# Solution key: optomechanical coupling of a gallium arsenide nanobeam

**Question.** A nanobeam of width $w$ = 300 nm carries an optical standing wave and a width-breathing vibration. Find the single-photon coupling $g_0$ from the moving boundary and the photoelastic effect.

## Model and conventions

The beam fills $|x|<a=w/2$ and lies in vacuum. Fields and displacement are uniform over its height 250 nm. Its length is 20 periods of $\Lambda$ = 350 nm, and the holes enter the model solely by fixing the optical wavenumber $k=\pi/\Lambda$. The crystal is cubic with its axes along $x,y,z$. These material constants are assumed, so the numbers belong to the model:

- relative permittivity $\varepsilon_r$ = 11
- photoelastic constants $p_{11}$ = −0.17 and $p_{12}$ = −0.14
- density $\rho$ = 5300 kg/m³
- longitudinal sound speed $v_L$ = 4700 m/s

The displacement is $\alpha\,\mathbf q(\mathbf r)$ with $\max|\mathbf q|=1$, and $\mathbf n$ points from medium 1 (beam) to medium 2 (vacuum). Permittivities without the index $r$ are absolute. The interaction is $\hbar g_0\hat N(\hat b+\hat b^\dagger)$, with $\hat N$ the photon number and $\hat b$ the phonon operator, so

$$g_0=x_{\rm zpf}\frac{d\omega}{d\alpha},\qquad x_{\rm zpf}=\sqrt{\frac{\hbar}{2m\Omega}},\qquad m=\int\rho|\mathbf q|^2dV .$$

**Vibration.** Take $\mathbf q=\hat{\mathbf x}\sin(\pi x/w)$. Its one strain component, $S_{xx}=(\pi/w)\cos(\pi x/w)$ per unit $\alpha$, vanishes at the free faces. Hence $\Omega=\pi v_L/w$, and $m$ is half the beam's mass. This gives $\Omega/2\pi$ = 7.83 GHz and $x_{\rm zpf}$ = 0.878 fm.

**Light.** With time factor $e^{-i\omega t}$, take $H_y=f(x)\cos kz$, where $f=\cos\kappa x$ inside and $f=\cos(\kappa a)\,e^{-\gamma(|x|-a)}$ outside. Then

$$D_x=\frac{i}{\omega}kf\sin kz,\qquad D_z=\frac{i}{\omega}f'\cos kz,$$

$$\kappa^2=\varepsilon_r\frac{\omega^2}{c^2}-k^2,\qquad \gamma^2=k^2-\frac{\omega^2}{c^2},\qquad \kappa\tan\kappa a=\varepsilon_r\gamma .$$

The last equation is continuity of $E_z$. Its root with $0<\kappa a<\pi/2$ is $\omega/2\pi$ = 191 THz. Write $\theta=\kappa a$ and

$$A=\frac{\kappa^2\sin^2\theta}{\varepsilon_r^2},\qquad B=k^2\cos^2\theta,$$

$$U=\frac1{\varepsilon_r}\left[(k^2+\kappa^2)a+(k^2-\kappa^2)\frac{\sin2\theta}{2\kappa}\right]+\frac{(k^2+\gamma^2)\cos^2\theta}{\gamma}.$$

Averaged over $z$, the face values are $|E_\parallel|^2=A/(2\omega^2\varepsilon_0^2)$ and $|D_\perp|^2=B/(2\omega^2)$, and $\int\varepsilon|\mathbf E|^2dx=U/(2\omega^2\varepsilon_0)$.

**Frequency shift.** Let $\mathbf E$ and $\mathbf E'$ be the modes before and after a change $\delta\varepsilon$. Project the changed equation $\nabla\times\nabla\times\mathbf E'=\mu_0\omega'^2(\varepsilon+\delta\varepsilon)\mathbf E'$ on $\mathbf E$. For lossless media and fields whose boundary terms vanish, the double curl is self-adjoint, so

$$(\omega'^2-\omega^2)\int\mathbf E^*\!\cdot\varepsilon\mathbf E'\,dV=-\omega'^2\int\mathbf E^*\!\cdot\delta\varepsilon\,\mathbf E'\,dV .$$

To first order in $\alpha$,

$$\delta\omega=-\frac{\omega}{2}\,\frac{\int\mathbf E^*\cdot\delta\varepsilon\,\mathbf E'\,dV}{\int\varepsilon|\mathbf E|^2dV}.\tag{1}$$

**Photoelastic part.** The convention $\delta(\varepsilon_r^{-1})_{ij}=p_{ijkl}S_{kl}$ gives $\delta\varepsilon_{xx}=-\varepsilon_0\varepsilon_r^2p_{11}S_{xx}$ and $\delta\varepsilon_{zz}=-\varepsilon_0\varepsilon_r^2p_{12}S_{xx}$. This change is small everywhere, so $\mathbf E'$ may be replaced by $\mathbf E$ in (1):

$$\left.\frac{d\omega}{d\alpha}\right|_{\rm PE}=\frac{\omega}{4U}\left[p_{11}k^2(2+C)+p_{12}\kappa^2(2-C)\right],\qquad C=\frac{2\cos2\theta}{1-(4\theta/\pi)^2}.$$

Here $C=\int_{-a}^{a}S_{xx}\cos2\kappa x\,dx$. The contribution to $g_0/2\pi$ is −0.875 MHz.

## Attempt marked WRONG

**W1.** Outward motion fills a shell of thickness $\alpha\,\mathbf q\cdot\mathbf n$ with medium 1, so $\delta\varepsilon=\varepsilon_1-\varepsilon_2$ there.

**W2.** As $\alpha\to0$ the mode returns to its old form, so $\mathbf E'=\mathbf E$ in the shell. The shell lay in vacuum, hence $\mathbf E^*\cdot\mathbf E'=|E_\parallel|^2+|E_{\perp,2}|^2$.

**W3.** Equation (1) then gives

$$g_{\rm MB}^{\rm wrong}=-\frac{\omega x_{\rm zpf}}2\,\frac{\oint(\mathbf q\cdot\mathbf n)(\varepsilon_1-\varepsilon_2)\left(|E_\parallel|^2+|E_{\perp,2}|^2\right)dA}{\int\varepsilon|\mathbf E|^2dV}.$$

**W4.** Both faces have $\mathbf q\cdot\mathbf n=1$, so $d\omega/d\alpha=-\omega(\varepsilon_r-1)(A+B)/U$. With the photoelastic part added, the wrong answer is $g_0/2\pi$ = −2.00 MHz.

## Symptom

Apply the same rule to inward motion. The shell now lay in the beam, so the old field is $E_{\perp,1}=D_\perp/\varepsilon_1$, and $B$ is replaced by $B/\varepsilon_r^2$. The rule therefore gives two slopes at one width.

The mode equation permits one slope. At fixed $a$ and $k$, $\kappa\tan\kappa a-\varepsilon_r\gamma$ rises strictly with $\omega$ on the chosen branch, so $\omega(a)$ is differentiable. Solving it at half-widths $(1\pm\delta)a$, with $\delta$ = 0.001, gives the direct slope.

| Boundary slope | $(d\omega/d\alpha)/2\pi$ in GHz/nm |
|---|---|
| wrong rule, outward | −1280 |
| wrong rule, inward | −575 |
| mode equation solved directly | −633 |

## Faulty line

The fault is **W2**. The normal electric field is discontinuous at the interface. Once the shell has changed medium, its normal field has changed by the finite factor $\varepsilon_2/\varepsilon_1$, however thin the shell is. The continuous quantities are $E_\parallel$ and $D_\perp$.

## Mended derivation

For outward motion, as $\alpha\to0$, the shell has

$$E'_\parallel\to E_\parallel,\qquad E_\perp=\frac{D_\perp}{\varepsilon_2},\qquad E'_\perp\to\frac{D_\perp}{\varepsilon_1}.$$

The integrand of (1) becomes

$$(\varepsilon_1-\varepsilon_2)\left(|E_\parallel|^2+\frac{|D_\perp|^2}{\varepsilon_1\varepsilon_2}\right)=(\varepsilon_1-\varepsilon_2)|E_\parallel|^2-\left(\frac1{\varepsilon_1}-\frac1{\varepsilon_2}\right)|D_\perp|^2 .$$

For inward motion the old and new normal fields exchange roles. Their product stays the same, and the signs of $\delta\varepsilon$ and of $\alpha$ both reverse, so the two slopes agree. Therefore

$$\boxed{g_{\rm MB}=-\frac{\omega x_{\rm zpf}}2\,\frac{\oint(\mathbf q\cdot\mathbf n)\left[(\varepsilon_1-\varepsilon_2)|E_\parallel|^2-(\varepsilon_1^{-1}-\varepsilon_2^{-1})|D_\perp|^2\right]dA}{\int\varepsilon|\mathbf E|^2dV}}$$

For the two faces of the beam,

$$\left.\frac{d\omega}{d\alpha}\right|_{\rm MB}=-\frac{\omega}{U}\left[(\varepsilon_r-1)A+\left(1-\frac1{\varepsilon_r}\right)B\right].$$

This equals $2\pi$ times −633 GHz/nm, in agreement with the direct slope. The first-order shifts add: $g_0=g_{\rm MB}+g_{\rm PE}$.

## Size of the error

| Part of $g_0/2\pi$ in MHz | Wrong | Correct |
|---|---|---|
| moving boundary | −1.12 | −0.556 |
| photoelastic | −0.875 | −0.875 |
| total | −2.00 | **−1.43** |

The slip adds

$$\Delta\frac{d\omega}{d\alpha}=-\omega\,\frac{(\varepsilon_r-1)^2}{\varepsilon_r}\,\frac BU .$$

It overstates the magnitude of the boundary part by 102 %. Both correct parts are negative, so the photoelastic part dilutes the relative error: the magnitude of the total is overstated by 39.6 %.

The slip changes which effect appears to dominate: at the width in the question the wrong boundary part exceeds the photoelastic part in magnitude, whereas the correct one does so only in much narrower beams. The curves show the parts of $g_0/2\pi$ against $w$, with the period $\Lambda$ = 350 nm, the height 250 nm, the number of periods and the material constants held fixed.

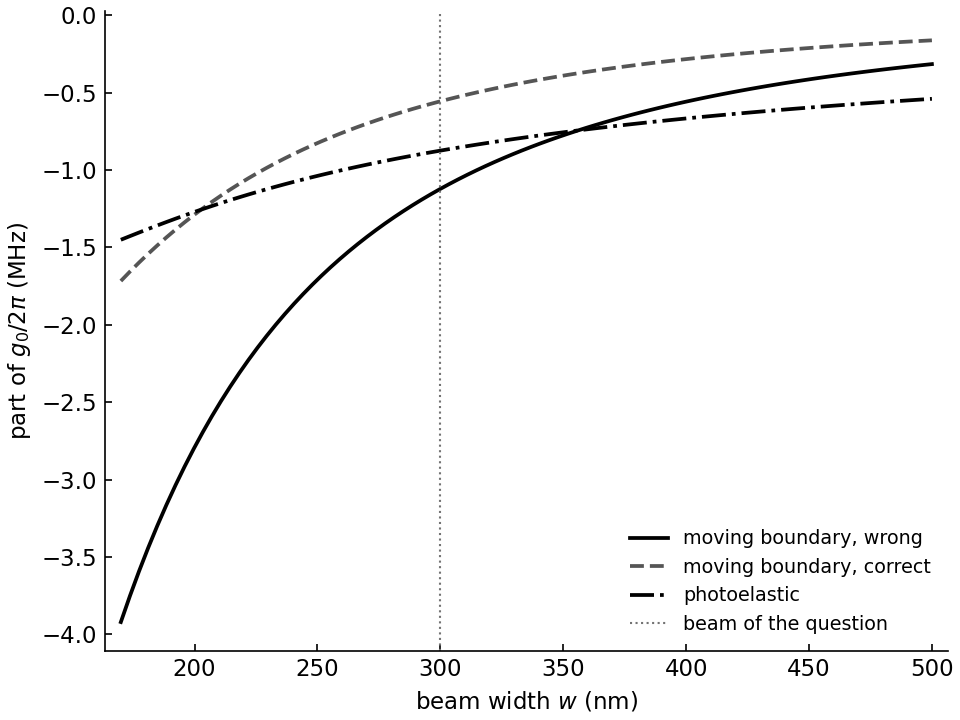

